In a model of electrons confined to a plane, quantum exchange lowers the energy of an electron with wave vector $k$. The lowering $\Sigma_x$ is proportional to the average distance from $k$ to the edge of a disc of filled states, whose radius is $k_F$. The method sends out $N$ evenly spaced rays and averages their lengths.

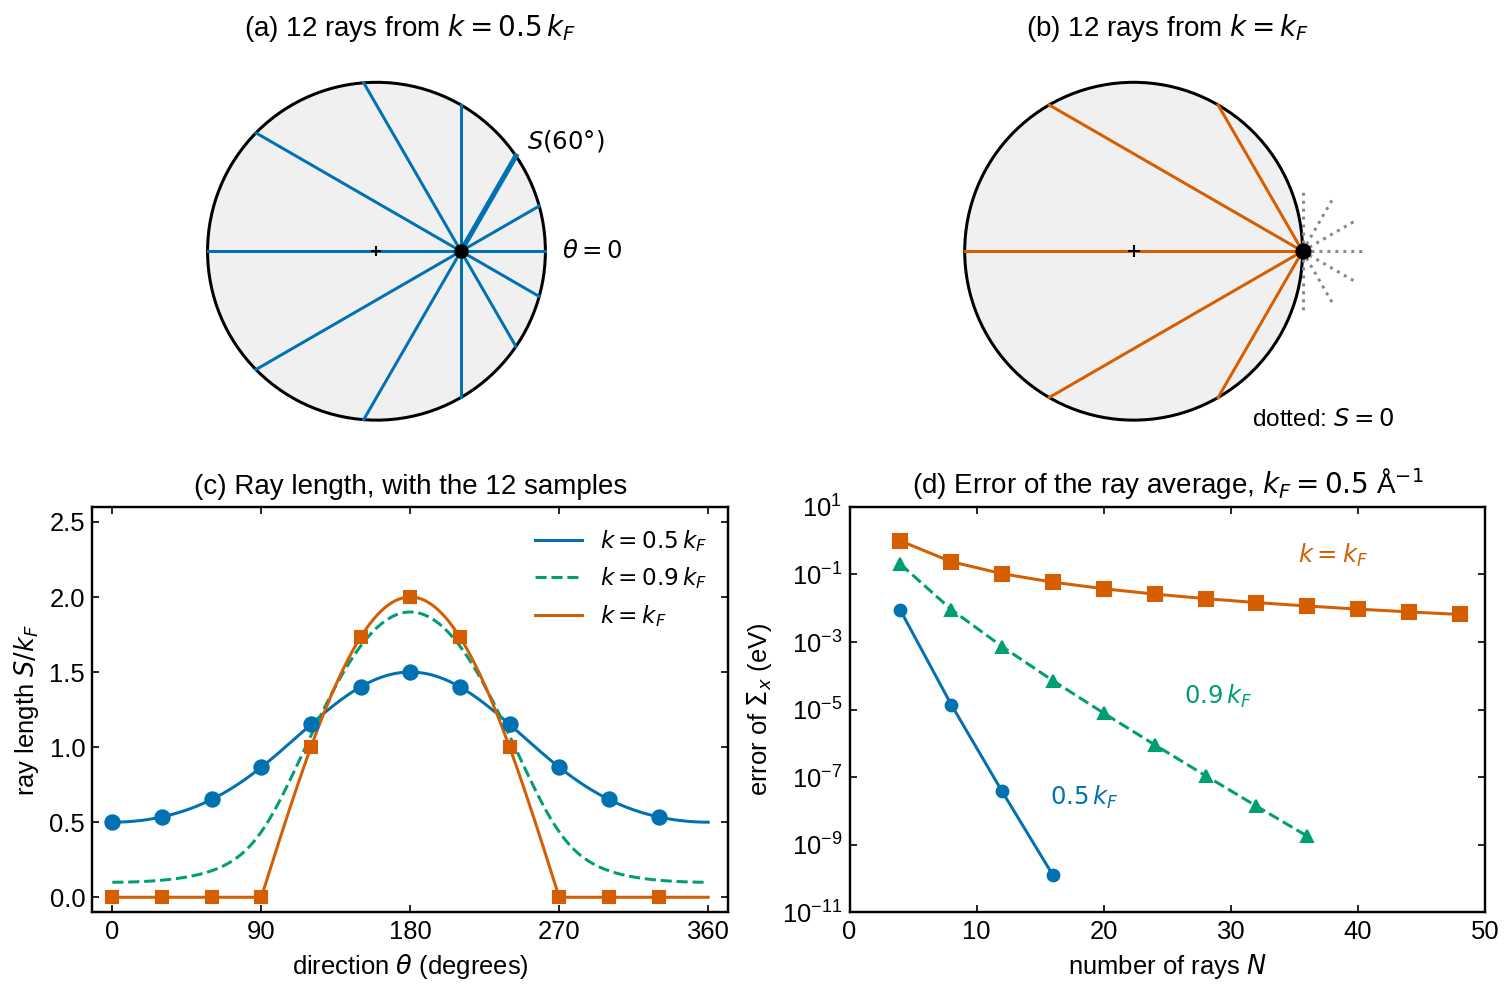

Reading panel (d) at successive doublings of $N$, to within roughly 30%, gives:

| $N$ | error at $k=k_F$ (eV) | error at $0.9\,k_F$ (eV) |
|---:|---:|---:|
| 4 | 1 | 0.2 |
| 8 | 0.2 | 0.01 |
| 16 | 0.06 | $7\times10^{-5}$ |
| 32 | 0.015 | $1\times10^{-8}$ |

Go down the middle column. Three doublings shrink the error by $1/0.015\approx 67$, close to $4^3=64$. Each doubling therefore gains a factor of about 4, so the error falls as $1/N^2$. In the last column the gain itself grows: about 20, then over 100, then several thousand. No fixed power of $N$ does that.

The reason is in panel (c). Follow the orange line and find the two angles where its slope jumps. In panel (b), those directions just graze the circle. For a smooth curve that closes on itself after a full turn, the small errors of even sampling cancel almost completely. A corner spoils the cancellation and leaves a remainder proportional to the square of the ray spacing. The dashed curve bends quickly but has no corner, so its cancellation survives.

This sets the price of accuracy. Keep to multiples of four, as panel (d) does, and ask for an error below $10^{-4}$ eV. At $0.9\,k_F$, the first such $N$ to succeed is 16. At $k_F$, the error at $N=32$ must still fall by a factor of 150, so if the trend continues the first success comes near $32\times\sqrt{150}\approx 390$ rays. Now find the first blue point below $10^{-4}$ eV: that is the smallest multiple of four that succeeds halfway out.